\section*{Office hours: oxygen loss to precipitates in silicon}

\textbf{Student.} A silicon wafer enters an anneal at 1000~$^\circ$C with $C_0=$ 0.0008 interstitial oxygen atoms per nm$^3$. One page of my notes says that the precipitates grow as the square root of time. The next page says that the oxygen decays exponentially. Those can't both be right.

\textbf{Lecturer.} They describe different stages. Take a model wafer with $N$ equal spherical precipitates per unit volume. Each has radius $r$ and holds $C_p$ oxygen atoms per unit volume. The silicon touching a sphere stays at the concentration $C_{\rm eq}$, whatever the radius, and oxygen diffuses with a constant $D$. Write $u=C-C_{\rm eq}$ for the local supersaturation and
\begin{equation}
S=\frac{C_0-C_{\rm eq}}{C_p-C_{\rm eq}} .
\end{equation}
Let $U$ be the excess oxygen left in the silicon, per unit volume of wafer, with starting value $U_0=C_0-C_{\rm eq}$. For $S\ll1$ and spheres far apart compared with $r$, the early stage obeys
\begin{equation}
r^2=2DSt,\qquad U_0-U=\frac{4\pi}{3}N(C_p-C_{\rm eq})(2DSt)^{3/2}. \label{early}
\end{equation}
Sinks of fixed radius give
\begin{equation}
U\propto e^{-t/\tau},\qquad \frac1\tau=4\pi NrD . \label{late}
\end{equation}

\textbf{Student.} Before any derivation, what keeps the oxygen count honest?

\textbf{Lecturer.} A cell around each sphere. Its outer radius $R$ satisfies $\frac{4\pi}{3}R^3N=1$, and no oxygen crosses $R$. With $\rho$ the distance from the centre,
\begin{equation}
U=N\int_r^R u\,4\pi\rho^2\,d\rho .
\end{equation}
Differentiate in time. The moving lower limit contributes nothing because $u(r)=0$. Inside the integral, $\partial u/\partial t=D\nabla^2u$ turns into surface terms, and the one at $R$ vanishes. Hence
\begin{equation}
\frac{dU}{dt}=-NJ,\qquad J=4\pi r^2D\left.\frac{\partial u}{\partial\rho}\right|_{r}. \label{count}
\end{equation}
When the sphere advances by $dr$, it takes over silicon that already contains $C_{\rm eq}$. The inflow supplies the rest:
\begin{equation}
J=4\pi r^2(C_p-C_{\rm eq})\frac{dr}{dt}. \label{stefan}
\end{equation}
Combining the two and integrating from $r=0$ gives
\begin{equation}
U_0-U=\frac{4\pi}{3}Nr^3(C_p-C_{\rm eq}). \label{balance}
\end{equation}

\subsection*{First route: a steady flux and a balance}

\textbf{Lecturer.} Near the sphere, drop $\partial u/\partial t$. Then $\rho^2\,\partial u/\partial\rho$ is constant in $\rho$. With $u(r)=0$ and $u\to u_\infty$ far away,
\begin{equation}
u=u_\infty\left(1-\frac r\rho\right),\qquad J=4\pi Dr\,u_\infty . \label{steady}
\end{equation}

\textbf{Student.} You dropped the time derivative in a problem about time. And why is the capture proportional to $r$, when the area goes as $r^2$?

\textbf{Lecturer.} The second point first: the area is $4\pi r^2$, but the gradient at the surface is $u_\infty/r$. One power cancels. As for the time derivative, put $u_\infty=U_0$ into \eqref{steady} and equate it to \eqref{stefan}:
\begin{equation}
r\frac{dr}{dt}=DS\quad\Rightarrow\quad r^2=2DSt\quad\text{for } r(0)=0 .
\end{equation}
The radius changes on the time scale $r/(dr/dt)=r^2/(DS)$. Diffusion over a distance $r$ has the scale $r^2/D$, which is smaller by the factor $S$. So the premise is consistent with its own result when $S\ll1$. Insert $r$ into \eqref{balance} and the $t^{3/2}$ loss in \eqref{early} follows.

\textbf{Student.} Give me sizes.

\textbf{Lecturer.} Assume $C_{\rm eq}=$ 0.0001 and $C_p=$ 50 atoms per nm$^3$, and $D=$ 1000~nm$^2$/s. Assume also one precipitate per cube of edge 5000~nm, which fixes $N$. Then $S$ is 14.0 parts per million. After 4~h the model radius is 20.1~nm, and 1.94\% of the excess oxygen has gone.

\textbf{Student.} Now the exponential. You need $u_\infty$, but you count $U$.

\textbf{Lecturer.} Average the steady profile over the cell:
\begin{equation}
\frac{U}{u_\infty}=\frac{3}{R^3}\int_r^R\left(1-\frac r\rho\right)\rho^2d\rho
=1-\frac{3r}{2R}+\frac{r^3}{2R^3}.
\end{equation}
For $r\ll R$ the two agree to leading order, so \eqref{count} and \eqref{steady} give
\begin{equation}
\frac{dU}{dt}=-4\pi NrD\,U . \label{rate}
\end{equation}
With $r$ fixed, this integrates to \eqref{late}.

\textbf{Student.} But the radius isn't fixed. The oxygen that leaves the silicon enters the spheres.

\textbf{Lecturer.} Use \eqref{balance} to see how much that matters. Setting $U=0$ gives the final radius $r_f$, and dividing the balance by its final form gives the path to it:
\begin{equation}
r_f=\left(\frac{3S}{4\pi N}\right)^{1/3}=R\,S^{1/3},\qquad
r=r_f\left(1-\frac{U}{U_0}\right)^{1/3}.
\end{equation}
In the model $r_f$ is 74.8~nm. When one twentieth of the excess is left, $r$ is within 1.70\% of $r_f$. From there on, \eqref{rate} has a nearly constant coefficient, and $r=r_f$ gives $\tau=$ 37.0~h. Integrating \eqref{rate} with the changing radius, the next fall by a factor $e$ takes 1.01~$\tau$. One anneal therefore contains both laws: the power law at its start and the exponential in its tail.

The radius first follows the square-root law, then bends away from it and levels off at $r_f$. The figure shows $r$ against anneal time for the model wafer, with $D=$ 1000~nm$^2$/s, $S=$ 14.0 parts per million and one precipitate per cube of edge 5000~nm; the curve with depletion integrates \eqref{rate} with the changing radius. Because the decay rate in \eqref{rate} is proportional to $r$, the level part is where the oxygen excess decays exponentially.

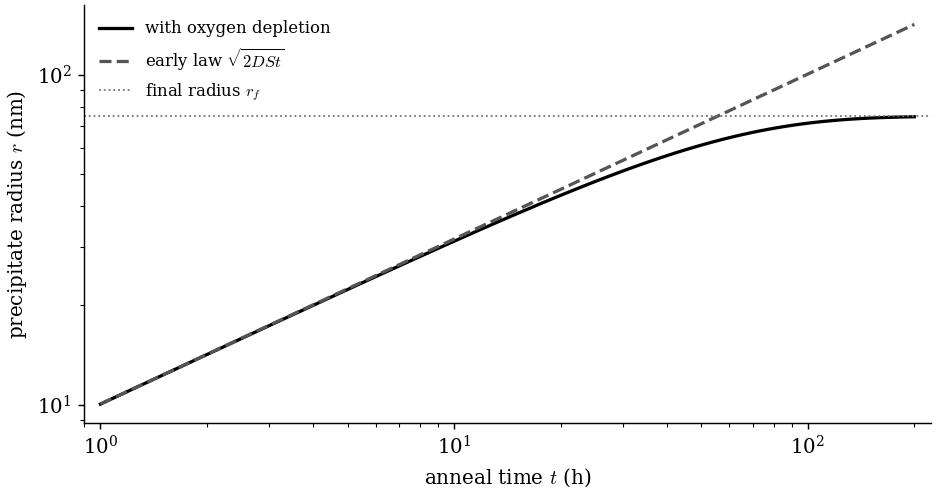

\subsection*{Second route: solving the time-dependent equation}

\textbf{Student.} I still distrust the steady profile. Can you get the same answers without it?

\textbf{Lecturer.} Yes. Keep $\partial u/\partial t$ everywhere. For the start, put one sphere in unbounded silicon with $u\to U_0$ far away, and try
\begin{equation}
u=F(\eta),\qquad \eta=\frac{\rho}{2\sqrt{Dt}},\qquad r=2\lambda\sqrt{Dt},
\end{equation}
with a constant $\lambda$ to be found. The spherical diffusion equation becomes
\begin{equation}
F''+\left(\frac2\eta+2\eta\right)F'=0\quad\Rightarrow\quad F'=A\,\frac{e^{-\eta^2}}{\eta^2}.
\end{equation}
Since $F(\lambda)=0$ and $F(\infty)=U_0$, the constant is $A=U_0/G(\lambda)$. Integration by parts gives
\begin{equation}
G(\lambda)=\int_\lambda^\infty\frac{e^{-\eta^2}}{\eta^2}\,d\eta
=\frac{e^{-\lambda^2}}{\lambda}-\sqrt\pi\,\mathrm{erfc}\,\lambda .
\end{equation}

\textbf{Student.} So far $\lambda$ could be anything.

\textbf{Lecturer.} The interface balance \eqref{stefan} fixes it. There $dr/dt=\lambda\sqrt{D/t}$ and $\partial u/\partial\rho=F'(\lambda)/(2\sqrt{Dt})$, so
\begin{equation}
A=2\lambda^3e^{\lambda^2}(C_p-C_{\rm eq}). \label{A}
\end{equation}
With $A=U_0/G$ this becomes
\begin{equation}
S=2\lambda^2\left(1-\sqrt\pi\,\lambda\,e^{\lambda^2}\mathrm{erfc}\,\lambda\right). \label{lambda}
\end{equation}
For $S\to0$ the bracket tends to 1. Then $\lambda^2\to S/2$ and $r^2=4\lambda^2Dt\to2DSt$.

\textbf{Student.} And the loss?

\textbf{Lecturer.} Integrate the inflow over time, using $r^2=4\lambda^2Dt$ and \eqref{A}:
\begin{equation}
\int_0^tJ\,dt'=\int_0^t8\pi A\,e^{-\lambda^2}D^{3/2}\sqrt{t'}\,dt'
=\frac{32\pi}{3}\lambda^3(C_p-C_{\rm eq})(Dt)^{3/2}.
\end{equation}
Multiply by $N$ and set $\lambda^2=S/2$. Because $8\lambda^3=(2S)^{3/2}$, this is the loss in \eqref{early}.

\textbf{Student.} How much did the steady profile cost us?

\textbf{Lecturer.} Expanding \eqref{lambda} one order further gives
\begin{equation}
r^2=2DSt\left(1+\sqrt{\frac{\pi S}{2}}+\dots\right).
\end{equation}
Solving \eqref{lambda} numerically for the model wafer raises $r^2$ by 0.471\%.

\textbf{Student.} Wait. After 4~h the length $\sqrt{Dt}$ is 3790~nm, and the cell radius is 3100~nm. Your sphere isn't alone any more.

\textbf{Lecturer.} Correct. This solution covers $\sqrt{Dt}\ll R$. The radius quoted for 4~h rests on the first route, which asks instead that the lost fraction be small. For sinks that share the oxygen, return to the cell and fix $r$. Separate variables:
\begin{equation}
u=\sum_n a_n v_n(\rho)\,e^{-Dk_n^2t},\qquad v_n=\frac{\sin k_n(\rho-r)}{\rho}.
\end{equation}
Each $v_n$ vanishes at $r$. Zero slope at $R$ requires
\begin{equation}
\tan k_n(R-r)=k_nR . \label{tan}
\end{equation}

\textbf{Student.} That is an infinite set of decay rates. You promised me one.

\textbf{Lecturer.} Put $x=k(R-r)$, so that $\tan x/x=R/(R-r)$. On $0<x<\pi/2$ the left side rises from 1 to infinity, so there is one root. The next lies between $\pi$ and $3\pi/2$. For $r\ll R$ the first root is small, and $\tan x=x+x^3/3+\dots$ gives
\begin{equation}
\frac{x^2}{3}\simeq\frac rR\quad\Rightarrow\quad k_1^2\simeq\frac{3r}{R^3}=4\pi Nr .
\end{equation}
The slowest rate is $Dk_1^2=4\pi NrD$, as in \eqref{late}. In the model with $r=r_f$, the second mode decays 281 times faster than the first.

\textbf{Student.} Faster, but perhaps it carries most of the oxygen.

\textbf{Lecturer.} Start from uniform $u$ and project. The modes are orthogonal with weight $\rho^2$, so the first holds the fraction
\begin{equation}
w_1=\frac{3\left(\int_r^R v_1\rho^2d\rho\right)^2}{(R^3-r^3)\int_r^R v_1^2\rho^2d\rho},\qquad
\int_r^R v_1\rho^2d\rho=\frac{r}{k_1}.
\end{equation}
The second formula comes from integrating $(\rho^2v_1')'=-k_1^2\rho^2v_1$ over the cell. For $r\ll R$, the integral of $v_1^2\rho^2=\sin^2k_1(\rho-r)$ tends to $k_1^2R^3/3$. Therefore $w_1\to9r^2/(k_1^4R^6)=1$. In the model $w_1$ is 99.97\%.

\textbf{Student.} And the rate itself, with the full condition \eqref{tan}?

\textbf{Lecturer.} The next term of the expansion gives
\begin{equation}
Dk_1^2=4\pi NrD\left(1+\frac{9r}{5R}+\dots\right).
\end{equation}
The numerical root for $r=r_f$ exceeds $4\pi NrD$ by 4.50\%.

\textbf{Student.} Where does gettering enter?

\textbf{Lecturer.} In relaxation gettering, cooling leaves a metal solute supersaturated, and it precipitates at sinks that are already there. Let the oxygen precipitates of radius $r_f$ be those sinks. Assume that they hold the metal at its own equilibrium concentration at their surface and that the metal they collect leaves $r$ unchanged. For an assumed metal diffusivity of 0.0001~mm$^2$/s, \eqref{late} gives $\tau=$ 1.33~s. Removing all but one hundredth of the metal excess takes $\tau\ln100$, which is 6.13~s.

\subsection*{What each route assumes}

\textbf{Student.} Then let me separate the premises. What do the routes share?

\textbf{Lecturer.} Constant $D$, equal spheres in equal cells, and a surface concentration $C_{\rm eq}$ that depends neither on radius nor on the rate of capture. For the growth law, all spheres also start at $t=0$ with $r=0$, and they replace silicon without displacing it.

\textbf{Student.} The first route?

\textbf{Lecturer.} It assumes a steady profile around each sphere, which its own time scales support for $S\ll1$. The growth law needs a small lost fraction, so that $u_\infty$ stays at $U_0$. The exponential needs $r\ll R$, so that $u_\infty$ can be replaced by $U$, and a radius that has stopped changing.

\textbf{Student.} And the second?

\textbf{Lecturer.} It assumes no steady profile. Its growth law needs $\sqrt{Dt}\ll R$, so that each sphere sees unbounded silicon, and $S\ll1$ to reduce \eqref{lambda} to $\lambda^2=S/2$. Its exponential needs a fixed $r$ from the outset, and $r\ll R$ to reduce \eqref{tan} to $k_1^2=4\pi Nr$.